Appendix A. Plane-wave count and the crossover between Fourier transforms and orthonormalisation

A.1 Premises and conventions

(P1) The cell is orthorhombic, with edges L₁, L₂, L₃ and volume Ω = L₁L₂L₃. Its reciprocal lattice vectors are G = 2π(m₁/L₁, m₂/L₂, m₃/L₃). The integers m_α, with α = 1, 2, 3, are called the indices of G.

(P2) At one Bloch vector k there are N_b linearly independent orbitals, or bands, each expanded as

ψ(r) = Ω^(−1/2) Σ_G c(G) exp[i(k + G)·r].   (A1)

The basis consists of all G whose kinetic energy ħ²|k + G|²/(2m_e) does not exceed the cutoff E_cut. Equivalently, |k + G| ≤ G_max with

G_max² = 2m_e E_cut/ħ².   (A2)

Since 1 Ry = ħ²/(2m_e a₀²), where a₀ is the Bohr radius, this reads G_max² = E_cut when energies are in rydbergs and lengths in bohrs.

(P3) The orbitals are to be orthonormal in the ordinary scalar product over the cell. The plane waves of (A1) are orthonormal, so the scalar product of orbitals j and l is Σ_G c_j(G)* c_l(G), the asterisk on a coefficient denoting complex conjugation.

(P4) The local potential is real and periodic: V(r) = Σ_Q V(Q) exp(iQ·r), with Q on the reciprocal lattice.

(P5) Cost means the number of real floating-point operations (flops). A real addition, multiplication, division or square root counts as one flop. A complex addition then costs 2 flops, a complex multiplication 6 and a complex multiply-add 8, while a real multiply-add costs 2. Phase factors and the values of the potential in real space are stored beforehand and are not charged.

(P6) The two operations compared are one application of V to every orbital and one Cholesky orthonormalisation of the whole set.

A.2 The number of plane waves

Let N(k) be the number of points k + G in the sphere of radius G_max about the origin. Centre on each point k + G a box with edges 2π/L_α. These boxes fill reciprocal space without overlap, and each has the volume (2π)³/Ω. Dividing the volume of the sphere by that of a box defines

N_pw = (4π/3) G_max³ Ω/(2π)³ = Ω G_max³/(6π²).   (A3)

To relate N_pw to the integer N(k), introduce the half-diagonal of a box,

δ = π (1/L₁² + 1/L₂² + 1/L₃²)^(1/2),

and suppose G_max > δ. No point of a box is farther than δ from its centre. The N(k) boxes that belong to the basis therefore lie inside the sphere of radius G_max + δ. Conversely, any point inside the sphere of radius G_max − δ lies in a box whose centre is within G_max of the origin, so the same N(k) boxes cover this smaller sphere. Comparing the three volumes gives

(1 − δ/G_max)³ ≤ N(k)/N_pw ≤ (1 + δ/G_max)³.   (A4)

Thus N(k)/N_pw tends to 1 for every k as δ/G_max → 0. We call this the large-basis limit, and in the operation counts we write N_pw for the size of the basis. By (A2) and (A3) it grows as Ω E_cut^(3/2).

A.3 The alias-free grid

Multiplying (A1) by V(r) and projecting on the basis gives the coefficients

f(G) = Σ_G′ V(G − G′) c(G′),   (A5)

where G and G′ both belong to the basis. The components V(Q) that enter are those for which Q is a difference of two basis vectors, and these satisfy |Q| ≤ 2G_max. Let Ṽ(r) be the potential with these components kept and all others removed. Replacing V by Ṽ leaves (A5) unchanged.

The sum (A5) is evaluated on a grid of N_FFT = N₁N₂N₃ points r_s = (s₁L₁/N₁, s₂L₂/N₂, s₃L₃/N₃), with s_α = 0, …, N_α − 1. A first discrete Fourier transform gives u(r_s) = Σ_G′ c(G′) exp(iG′·r_s). These values are multiplied by Ṽ(r_s), and a second transform gives

f_grid(G) = (1/N_FFT) Σ_s exp(−iG·r_s) Ṽ(r_s) u(r_s).   (A6)

Insert the Fourier sums for Ṽ and u. The sum over the grid then factorises into three geometric series of the form (1/N_α) Σ_s exp(2πi p s/N_α), where p is an index of Q + G′ − G. Each series equals 1 if p is a multiple of N_α and 0 otherwise. Hence

f_grid(G) = Σ_Q Σ_G′ V(Q) c(G′) Δ(Q + G′ − G),   (A7)

where Δ is 1 if each index of its argument is a multiple of the corresponding N_α, and 0 otherwise. The terms with Q + G′ − G = 0 reproduce (A5). Any other surviving term is an alias, and a grid is called alias-free if there is none, whatever the potential and the orbital.

Let D_α be the difference between the largest and the smallest index m_α in the basis. Both Q and G′ − G are differences of basis vectors, so each has an index of magnitude at most D_α along axis α, and their sum has one of magnitude at most 2D_α. This index cannot be a nonzero multiple of N_α if

N_α ≥ 2D_α + 1,   α = 1, 2, 3.   (A8)

Condition (A8) is therefore sufficient. To see that it is also necessary, take the row of points k + G parallel to axis α that passes closest to the origin. Moving a point into this row at fixed m_α does not increase |k + G|, because the axes are orthogonal. The row therefore contains every value of m_α that occurs in the basis, and its differences take every index from 0 to D_α. If N_α ≤ 2D_α, two such differences can be chosen whose indices add up to N_α. Taking them as Q and G′ − G produces an alias in (A7).

The same row fixes the size of D_α. It passes within δ of the origin, so the chord that the sphere cuts from it has a length between 2(G_max² − δ²)^(1/2) and 2G_max. The points on it are spaced by 2π/L_α, and the outermost ones lie less than one spacing from the ends of the chord. It follows that

(L_α/π)(G_max² − δ²)^(1/2) − 2 < D_α ≤ G_max L_α/π.   (A9)

Because δ ≥ π/L_α, the product G_max L_α grows without bound in the large-basis limit, and the ratio of the two bounds tends to 1. The smallest alias-free grid then has N_α = 2G_max L_α/π to leading order. Multiplying the three factors and using (A3) gives

N_FFT = Ω (2G_max/π)³ = (48/π) N_pw.   (A10)

The factor 48/π = 15.3 is the volume of a cube of side 4G_max divided by that of a sphere of radius G_max. It is independent of the cutoff and of the edge lengths.

A.4 Cost of applying the local potential

Consider a one-dimensional transform X_p = Σ_t x_t w^(pt) of length n, with w = exp(−2πi/n) and n a power of two. Splitting the sum into even and odd t gives two transforms of length n/2, called E_p and O_p. Both have period n/2 in p, and w^(n/2) = −1, so that

X_p = E_p + w^p O_p,   X_(p+n/2) = E_p − w^p O_p,   p = 0, …, n/2 − 1.   (A11)

Repeating this splitting is the radix-2 fast Fourier transform (FFT). Each pair in (A11) takes one complex multiplication and two complex additions, or 10 flops, with every phase factor charged as a general complex number. There are n/2 pairs, so the cost obeys

T(n) = 2T(n/2) + 5n,   T(1) = 0.

Dividing by n shows that T(n)/n rises by 5 at each doubling of n. Hence T(n) = 5n log₂ n.

The three-dimensional transform consists of N_FFT/N_α transforms of length N_α along each axis α. We take every line of the grid to be transformed, including lines that hold zeros. The cost is then

Σ_α (N_FFT/N_α) 5N_α log₂ N_α = 5N_FFT log₂ N_FFT.   (A12)

We add one premise to the cost model:

(P7) The count (A12), derived for powers of two, is assigned to grids of any size.

Each orbital needs two transforms and, between them, N_FFT products of a real and a complex number at 2 flops each. The factor 1/N_FFT of (A6) is absorbed in the stored potential. The total per orbital is 10N_FFT log₂ N_FFT + 2N_FFT, and the second term is the fraction 1/(5 log₂ N_FFT) of the first. Keeping the leading term, the cost for all orbitals is

F_loc = 10 N_b N_FFT log₂ N_FFT.   (A13)

A.5 Cost of Cholesky orthonormalisation

Arrange the coefficients as the columns c_j of a matrix C with N_pw rows and N_b columns. By (P3) the overlap matrix is S = C†C, where † denotes the conjugate transpose. It is Hermitian, and it is positive definite because the columns are linearly independent. By the Cholesky theorem it can be written as S = U†U, with U upper triangular and with a real, positive diagonal. The matrix C′ = CU⁻¹ has orthonormal columns, since

C′†C′ = (U†)⁻¹ S U⁻¹ = (U†)⁻¹ U†U U⁻¹ = 1.

The work falls into three steps.

First, S is formed. As it is Hermitian, its upper triangle of N_b(N_b + 1)/2 elements determines it. Each element is charged N_pw complex multiply-adds, which gives 4N_pw N_b(N_b + 1) flops.

Second, S is factorised. Writing out S = U†U element by element gives

U_jj = (S_jj − Σ_(n<j) |U_nj|²)^(1/2),
U_lj = (S_lj − Σ_(n<l) U_nl* U_nj)/U_ll   for l < j.

The element in row l is charged l − 1 complex multiply-adds. It also needs 2 flops for the division if it lies off the diagonal, or 1 flop for the square root if it lies on it. Column j thus costs 4j(j − 1) + 2j − 1 flops, and the sum over j from 1 to N_b is (4/3)(N_b³ − N_b) + N_b².

Third, C′U = C is solved column by column:

c′_j = (c_j − Σ_(l<j) c′_l U_lj)/U_jj.

Each of the N_pw components of column j takes 8(j − 1) + 2 flops. The sum over j is N_pw(4N_b² − 2N_b).

The three steps add up to

8N_b² N_pw + 2N_b N_pw + (4/3)(N_b³ − N_b) + N_b².   (A14)

Relative to the first term, the others sum to

ε = 1/(4N_b) + N_b/(6N_pw) + 1/(8N_pw) − 1/(6N_b N_pw),   (A15)

which tends to zero when both N_b and N_pw/N_b become large. In the range 1 ≪ N_b ≪ N_pw the leading cost is therefore

F_orth = 8 N_b² N_pw,   (A16)

with equal shares from the overlap matrix and the triangular solution.

A.6 The crossover

Dividing (A16) by (A13) gives

F_orth/F_loc = N_b/N_b*,   N_b* = (5/4)(N_FFT/N_pw) log₂ N_FFT,   (A17)

where N_b* denotes the crossover band number. For a given cell, cutoff and grid, the local potential costs more below N_b* and the orthonormalisation costs more above it. On the smallest alias-free grid, (A10) turns this into

N_b* = (60/π) log₂ N_FFT ≈ 19.1 log₂ N_FFT.   (A18)

This result rests on (P1) to (P7), the large-basis limit, complex arithmetic and the leading terms (A13) and (A16).

The factor Ω G_max³ has cancelled from the ratio N_FFT/N_pw, so volume and cutoff enter (A18) through the logarithm alone. Doubling the volume doubles N_FFT and raises N_b* by 60/π. Doubling the cutoff multiplies N_FFT by 2^(3/2) and raises N_b* by 90/π ≈ 28.6.

A.7 Real orbitals at the Γ point

Now let k = 0, and take the orbitals to be real and N_b to be even. The basis contains −G together with G, and reality means c(−G) = c(G)*. This symmetry reduces the two costs by different factors.

For the local potential, combine two real orbitals into the complex function ψ_j + iψ_l. Since V is real, the real and imaginary parts of the product are Vψ_j and Vψ_l. One pass through (A6) yields f = f_j + if_l, where f_j and f_l each have the symmetry of a real function. Therefore f(−G)* = f_j(G) − if_l(G), and

f_j(G) = [f(G) + f(−G)*]/2,   f_l(G) = [f(G) − f(−G)*]/(2i).   (A19)

Combining and separating take a number of flops proportional to N_pw for each pair, without a logarithmic factor, and so do not change the leading term. The number of transforms is halved:

F_loc,Γ = 5 N_b N_FFT log₂ N_FFT.   (A20)

For the orthonormalisation, choose one vector from each pair ±G with G ≠ 0, and denote a sum over these by Σ′. The contributions of G and −G to a scalar product are complex conjugates of each other, and c(0) is real, so

S_jl = c_j(0) c_l(0) + 2 Σ′ [Re c_j(G) Re c_l(G) + Im c_j(G) Im c_l(G)].   (A21)

This is the scalar product of real vectors with the components c(0), √2 Re c(G) and √2 Im c(G). Each has N_pw components, N_pw still counting the full sphere. Both S and U are now real, and the three steps of Section A.5 go through with real multiply-adds at 2 flops in place of 8:

F_orth,Γ = 2 N_b² N_pw.   (A22)

The first cost has fallen by a factor of 2 and the second by a factor of 4, so the crossover doubles:

N_b,Γ* = (5/2)(N_FFT/N_pw) log₂ N_FFT = (120/π) log₂ N_FFT ≈ 38.2 log₂ N_FFT.   (A23)

The first form holds for any grid, and the second for the smallest alias-free grid in the large-basis limit.

A.8 Growth at fixed density

Equations (A18) and (A23) refer to a fixed cell. Suppose instead that the system grows at fixed cutoff with N_b proportional to Ω, and treat N_b as continuous. By (A10) the number of grid points per band, g = N_FFT/N_b, is then constant. The cost of the local potential grows as N_b² log₂(gN_b) and that of the orthonormalisation as N_b³. Their ratio is

ρ = N_b/[κ ln(gN_b)],

with κ = 60/(π ln 2) for complex orbitals and κ = 120/(π ln 2) for real ones. Its logarithmic derivative is

d ln ρ/d ln N_b = 1 − 1/ln(gN_b),

which is positive for gN_b > e. At gN_b = e the ratio is e/(gκ), and it grows without bound as N_b increases. Provided gκ > e, there is thus a single band number N_× in this range at which ρ = 1. It satisfies

N_× = κ ln(gN_×).   (A24)

With x = N_×/κ, exponentiating (A24) gives x exp(−x) = 1/(gκ). Since x = ln(gN_×) > 1, the solution lies on the lower real branch W₋₁ of the Lambert function, defined by W exp(W) = z with W ≤ −1:

N_× = −κ W₋₁(−1/(gκ)).   (A25)

A.9 Numerical illustration

Take 32 water molecules at a cutoff of 85 Ry, with the Γ point as the sole Bloch vector. The model cell is a cube with an assumed edge of L = 10 Å. We also assume 8 valence electrons per molecule in doubly occupied real orbitals and no empty bands, so that N_b = 128. The numbers below are those of this model.

In atomic units the volume is Ω = 6748 a₀³, and (A2) gives G_max = 9.220 a₀⁻¹. From (A3),

N_pw = 8.93 × 10⁴.

Here δ/G_max = 0.0312, so (A4) confines N(0)/N_pw between 0.909 and 1.10. Enumerating the integer triples with m₁² + m₂² + m₃² ≤ (G_max L/2π)² = 768.9 gives N(0) = 88959, which differs from N_pw by 0.39 %.

Equation (A10) gives N_FFT = 1.36 × 10⁶, with log₂ N_FFT = 20.38. If the orbitals are handled in complex arithmetic, (A13), (A16) and (A18) give

F_loc = 3.56 × 10¹⁰ flops,   F_orth = 1.17 × 10¹⁰ flops,   N_b* = 389.

The terms dropped from these two counts amount to 0.98 % of F_loc and, by (A15), 0.22 % of F_orth. If the reality of the orbitals is used, (A20), (A22) and (A23) give

F_loc,Γ = 1.78 × 10¹⁰ flops,   F_orth,Γ = 2.93 × 10⁹ flops,   N_b,Γ* = 778.

The band number lies below the crossover in both cases. Orthonormalisation costs 0.329 times as much as the local potential in complex arithmetic, and 0.164 times as much in real arithmetic.

The integer grid follows from (A8). The largest index in the basis is 27, so D_α = 54 and each axis needs at least 109 points, against the leading-order value 2G_max L/π = 110.9. The smallest admissible power of two is 128. On that grid (A12) holds without (P7), the ratio N_FFT/N(0) is 23.6, and the first form of (A23), with N(0) as the basis size, gives a crossover of 1238 bands.

Finally, let the model grow at the same density and cutoff, on the grid (A10). Then g = 1.07 × 10⁴, and (A24) gives N_× = 422 in complex arithmetic, corresponding to about 106 molecules. With real orbitals at Γ it gives N_× = 885. Orthonormalisation then overtakes the local potential at about 221 molecules, in a cell with 6.9 times the volume of the starting one.

Growth at fixed density and cutoff carries the cost ratio ρ = N_b/[κ ln(gN_b)] of Section A.8 through 1, as the figure shows for g = 1.07 × 10⁴. From its value in the starting cell, at N_b = 128, the ratio rises slightly more slowly than in proportion to N_b, and for real orbitals it is everywhere half as large as for complex ones. The curves cross the line of equal cost at N_× = 422 for complex and N_× = 885 for real orbitals, and beyond these points orthonormalisation costs more than the local potential.

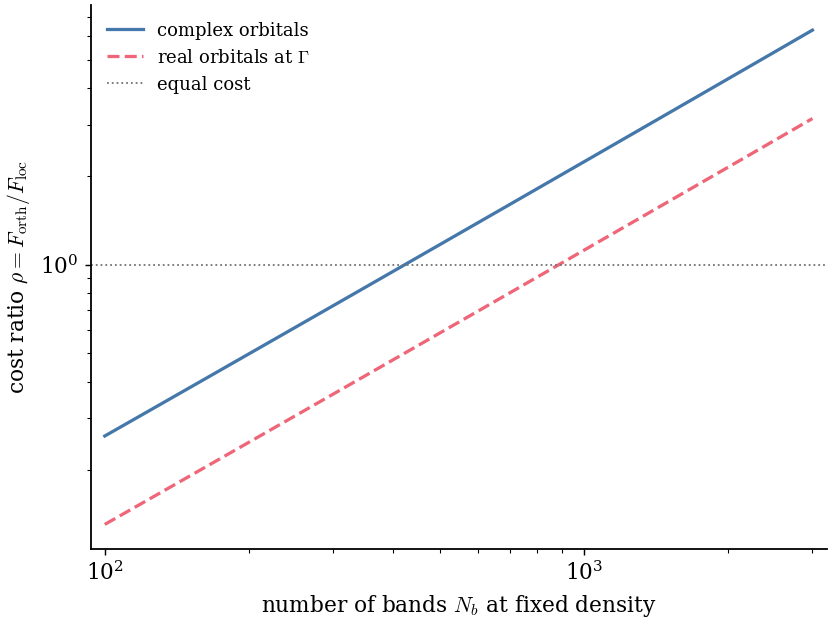

